Dear colleague,

The order of the growth rate in germane flux and its apparent activation energy are both set by the fraction v of surface sites that carry no hydrogen. I derive this for a model of hydride growth, follow its parameters to their small and large limits, and give numbers for germanium growing from germane at 330 °C.

1. Premises

The surface has N_s equivalent sites per unit area. Each is free or holds one hydrogen atom, so the hydrogen coverage is θ = 1 − v. Occupancies are uncorrelated, and a pair of sites is therefore free with probability v². Germane arrives with flux J, counted in molecules per area and time at the surface itself. A molecule needs a free pair, and on meeting one it sticks with probability s. It then decomposes at once, adds one atom to the crystal and spreads n hydrogen atoms over the free sites; for GeH₄ I assume n = 4.

Hydrogen leaves by first-order desorption, at kθN_s atoms per area and time. No hydrogen adsorbs from the carrier gas, and nothing etches the film. The film has ρ atoms per volume and a fixed germanium fraction x, equal to 1 except in section 8. With T the surface temperature, k_B Boltzmann's constant and β = 1/(k_B T), I take

s = s₀ exp(−βE_ads),   k = ν exp(−βE_des),   Δ = E_des − E_ads.

The prefactors, the two energies, N_s and ρ are independent of temperature, flux and coverage. These premises set the range of validity of what follows. They give the hydrogen balance and the growth rate R, a thickness per time:

N_s dθ/dt = nsJv² − kN_sθ,   R = sJv²/ρ.   (1)

2. Dimensional analysis

The parameters enter (1) through the desorption rate constant k, a filling rate a and a length ℓ:

a = nsJ/N_s,   ℓ = N_s/(nρ).

In these terms dθ/dt = av² − kθ and R = ℓav². The length ℓ is the thickness grown while one hydrogen atom per site is delivered. Two rates and one length form a single dimensionless group, λ = a/k, so the steady growth rate must be ℓk times a function of λ. Setting dθ/dt = 0 and taking the positive root gives

λv² = 1 − v,   v = 2/(1 + √(1 + 4λ)).   (2)

The steady rate then has two equivalent forms:

R = R_ads v² = R_des(1 − v),   (3)

where R_ads = ℓa = sJ/ρ and R_des = ℓk. Since 0 < v < 1, R lies below both. Your rates at different fluxes and temperatures should fall on one curve when R/R_des is plotted against λ.

3. Order and activation energy

Define the order q = ∂ln R/∂ln J at fixed T, and the apparent activation energy E = −∂ln R/∂β at fixed J. The logarithm of the balance in (2) is ln λ = ln θ − 2 ln v. With dv = −dθ,

d ln λ = (1 + 2θ/v) d ln θ = [(2 − v)/v] d ln θ.

At fixed temperature R is proportional to θ and λ to J, so

q = v/(2 − v) = 1/√(1 + 4λ),   (4)

where the second form follows from (2). For a change of any parameter, d ln R = d ln(ℓk) + q d ln λ, or

d ln R = q d ln(sJ) + (1 − q) d ln(kN_s/n) − d ln ρ.   (5)

The supply sJ thus has the local exponent q, and the capacity kN_s/n for clearing hydrogen has the exponent 1 − q. Inserting d ln s/dβ = −E_ads and d ln k/dβ = −E_des gives

E = (1 − q)E_des + qE_ads = E_des − qΔ.   (6)

A plot of your E against your q should therefore be a straight line, reaching E_des at q = 0 and E_ads at q = 1. Inverting (4) and using (3),

v = 2q/(1 + q),   λ = (1 − q²)/(4q²),   R_des = R(1 + q)/(1 − q).   (7)

A measured order gives you the free-site fraction without knowledge of s, k or N_s.

4. The nearly free and the nearly covered surface

Small λ is reached by lowering J, s or n, or by raising k or N_s. Write (2) as v = (√(1 + 4λ) − 1)/(2λ). The binomial series, convergent for λ < 1/4, gives v = 1 − λ + 2λ² − 5λ³ + …, and with v² = (1 − v)/λ,

R = R_ads(1 − 2λ + 5λ² − …),
q = 1 − 2λ + 6λ² − …,
E = E_ads + 2λΔ + ….   (8)

Growth is limited by adsorption, and k, n and N_s drop out of the leading term. The correction −2λ to the rate counts the two sites of a pair, each blocked with probability θ ≈ λ.

Large λ is reached by the opposite changes. For λ > 1/4 the root expands as 2√λ [1 + 1/(8λ) − …], so v = 1/√λ − 1/(2λ) + … and

R = R_des[1 − 1/√λ + 1/(2λ) − …],
q = [1 − 1/(8λ) + …]/(2√λ),
E = E_des − Δ/(2√λ) + ….   (9)

Growth is now limited by desorption, and s and J drop out of the leading term.

The two limits are approached at different speeds. To bring R within a small fraction ε of R_ads you need λ below ε/2, to leading order. To bring it within ε of R_des you need v ≤ ε, that is λ ≥ (1 − ε)/ε². On the covered side, halving the remaining deficit therefore costs a factor of four in flux as ε → 0.

5. The crossover in flux

Differentiating (4) gives

dq/d ln λ = −q(1 − q²)/2.   (10)

The order falls monotonically with flux, most steeply where 3q² = 1. Equations (2) and (4) locate four landmarks:

Steepest fall of q: λ = 1/2, v = √3 − 1, q = 1/√3.
E midway between E_ads and E_des: λ = 3/4, v = 2/3, q = 1/2.
Crossing of the asymptotes, R_ads = R_des: λ = 1, v = (√5 − 1)/2, q = 1/√5.
Half coverage: λ = 2, v = 1/2, q = 1/3.

I call λ = 3/4 the crossover. By (7), q falls from 9/10 to 1/10 as λ rises from 0.0586 to 24.8. This is a factor W = 422, or 2.63 decades of flux, whatever the values of the parameters.

The order q falls in one broad step, passing 1/2 at the crossover, where the free-site fraction v is still 2/3. I plot both against λ, from (2) and (4), together with the scaled rate R/R_des = 1 − v, which is still short of saturation at q = 1/10. The curves hold for any values of the parameters, and by (6) the one for q also gives the activation energy as (E_des − E)/Δ.

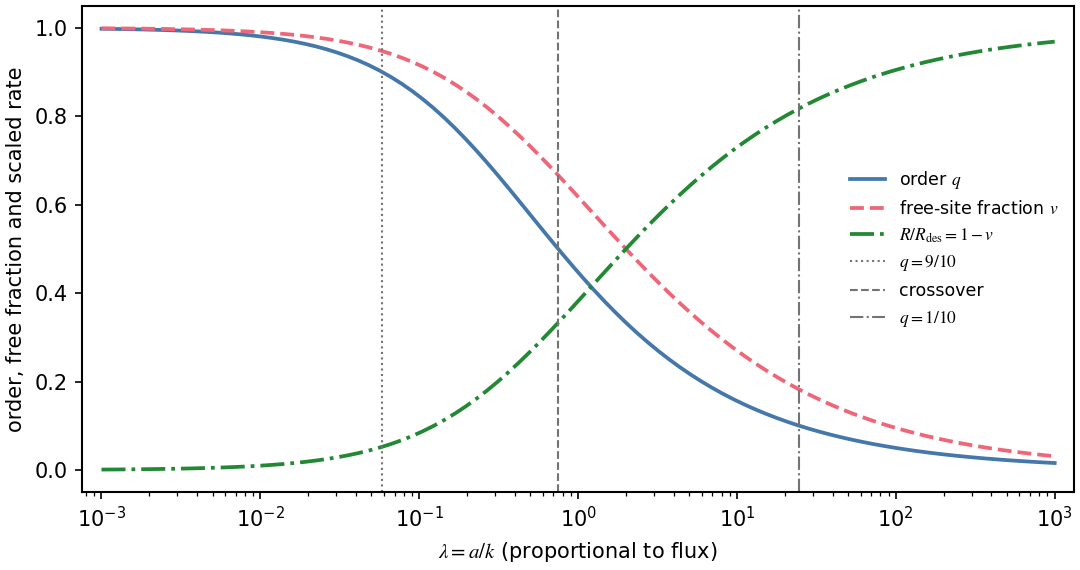

If you take the order from two fluxes in the ratio r, you obtain the mean q_r of q over an interval ln r of ln λ. Taylor expansion about the geometric mean flux adds (ln r)²/24 times the second derivative of q with respect to ln λ. Applying (10) twice,

q_r = q + (ln r)² q(1 − q²)(1 − 3q²)/96 + ….   (11)

6. Temperature and the energy difference

At fixed flux λ = λ∞ exp(βΔ), with λ∞ = ns₀J/(νN_s). For Δ > 0 cooling covers the surface and heating frees it; for Δ < 0 the two sides are exchanged. Take Δ > 0. A given λ > λ∞ is reached at

T = Δ/[k_B ln(λ/λ∞)].   (12)

A crossover temperature T_c, with λ = 3/4, exists if λ∞ < 3/4. It rises with flux as dT_c/d ln J = k_B T_c²/Δ. On the cold side, λ ≫ 1, the correction to E in (9) decays as exp(−βΔ/2). On the warm side, λ ≪ 1, the correction in (8) varies as exp(βΔ). As T → ∞ the order tends to q∞ = 1/√(1 + 4λ∞), so heating brings it close to 1 provided λ∞ ≪ 1.

Since d ln λ/dβ = Δ, equations (6) and (10) give the curvature of the Arrhenius plot:

∂²ln R/∂β² = −∂E/∂β = −Δ²q(1 − q²)/2.   (13)

The plot is concave for either sign of Δ, and the magnitude of this second derivative is at most Δ²/(3√3). For |βΔ| ≪ 1, expanding q about q∞ gives

E = E_des − q∞Δ + βΔ²q∞(1 − q∞²)/2 + ….

At Δ = 0 the plot is straight at any coverage, so a straight plot does not by itself identify the limiting step. For large Δ the crossover is narrow: the interval of β between q = 9/10 and q = 1/10 is (ln W)/Δ.

You may hold the partial pressure p fixed in place of the flux. For an ideal Maxwellian gas of molecular mass m at the surface temperature, J = p/√(2πmk_B T). Then d ln J/dβ = k_B T/2, and (5) gives the activation energy at fixed pressure,

E_p = E − qk_B T/2.   (14)

7. Short and long times

Let u be the instantaneous free fraction and v its steady value. Using (2), the balance (1) factorises:

du/dt = −k(u − v)[1 + λ(u + v)].

Thus u approaches v monotonically. Because 1 + 2λv = 1/q, a small deviation decays with the time constant

τ = q/k.   (15)

For small λ this is (1 − 2λ + …)/k, and for large λ it is [1 − 1/(8λ) + …]/(2√(ak)).

During the transient the growth rate exceeds its steady value by ℓa(u² − v²). Dividing by du/dt and integrating from the initial value u₀, the thickness at long times is Rt + h₀, with

h₀ = ℓ ∫ λ(u + v)/[1 + λ(u + v)] du, taken from v to u₀.   (16)

The integrand lies between 0 and 1, so |h₀| < ℓ. Thickness divided by time therefore gives you the steady rate with a relative error below ℓ/(Rt), whatever the initial coverage.

8. What fixed composition means for SiGe

Add silane under the same premises, with the same n. Let the two hydrides have fluxes J_Si and J_Ge and sticking probabilities s_Si and s_Ge, with activation energies E_Si and E_Ge. I take these probabilities, N_s and ρ to be independent of x, while k may depend smoothly on x. Atoms enter the film in the ratio in which they adsorb, so v² cancels from the composition:

x = s_Ge J_Ge/(s_Si J_Si + s_Ge J_Ge).

Equation (1) then holds with J = J_Si + J_Ge and 1/s = (1 − x)/s_Si + x/s_Ge. Scaling both fluxes together leaves x unchanged, and (4) stands. If you retune their ratio to keep x and J fixed as T changes, differentiation of 1/s shows that (6) stands with E_ads = (1 − y)E_Si + yE_Ge, where y = J_Ge/J.

If you keep both fluxes fixed, the composition drifts as dx/dβ = −x(1 − x)(E_Ge − E_Si), and (5) gives

E = q[(1 − x)E_Si + xE_Ge] + (1 − q)[E_des + x(1 − x)(E_Ge − E_Si) ∂ln k/∂x].   (17)

Here E_des is taken at the current x. The drift term vanishes as x → 0 and as x → 1, where (17) returns to (6).

9. Numbers for germane at 330 °C

I take T = 603.15 K, a germane pressure at the surface of p = 5 Pa, and m = 76.6 amu. The following are assumed parameters of a model germanium surface, and the results belong to that model:

N_s = 6 × 10¹⁴ cm⁻², ρ = 4.4 × 10²² cm⁻³,
s₀ = 0.1, E_ads = 0.3 eV,
ν = 10¹³ s⁻¹, E_des = 1.5 eV.

They give J = 6.13 × 10¹⁸ cm⁻² s⁻¹, s = 3.11 × 10⁻⁴, a = 12.7 s⁻¹, k = 2.93 s⁻¹ and ℓ = 0.0341 nm. The limiting rates are R_ads = 0.434 nm/s and R_des = 0.0998 nm/s. With λ = 4.35, the surface is more than half covered. The middle row below is this working point, and the others change the pressure at the same temperature.

p (Pa) | λ | v | q | R (nm/s) | E (eV)
0.05 | 0.0435 | 0.960 | 0.923 | 0.00400 | 0.392
0.5 | 0.435 | 0.753 | 0.604 | 0.0246 | 0.775
5 | 4.35 | 0.378 | 0.233 | 0.0620 | 1.22
50 | 43.5 | 0.141 | 0.0756 | 0.0857 | 1.41
500 | 435 | 0.0468 | 0.0240 | 0.0951 | 1.47

Kept to the first correction, (8) gives R = 0.00396 nm/s for the first row, and (9) gives 0.0950 nm/s for the last.

The crossover pressure at this temperature is 0.863 Pa. At the working flux λ∞ = 4.09 × 10⁻¹⁰, and (12) puts the crossover at 380 °C, with q = 1/10 at 288 °C and q = 9/10 at 468 °C. The crossover moves by 30.6 K per unit of ln J.

At the working point, holding the pressure fixed lowers the activation energy by 6.06 meV, from (14). A two-point measurement with r = 2 raises the order by 9.2 × 10⁻⁴, from (11). The coverage relaxes with τ = 0.0797 s, and a start from a hydrogen-free surface adds h₀ = 0.0174 nm to the thickness.

At fixed temperature, λ and the crossover pressure depend exponentially on the assumed energies. Raising E_des by 0.1 eV at the same ν multiplies λ by 6.85 and divides the crossover pressure by the same factor. The order at the working point then falls from 0.233 to 0.0913, and by (7) the free-site fraction falls from 0.378 to 0.167.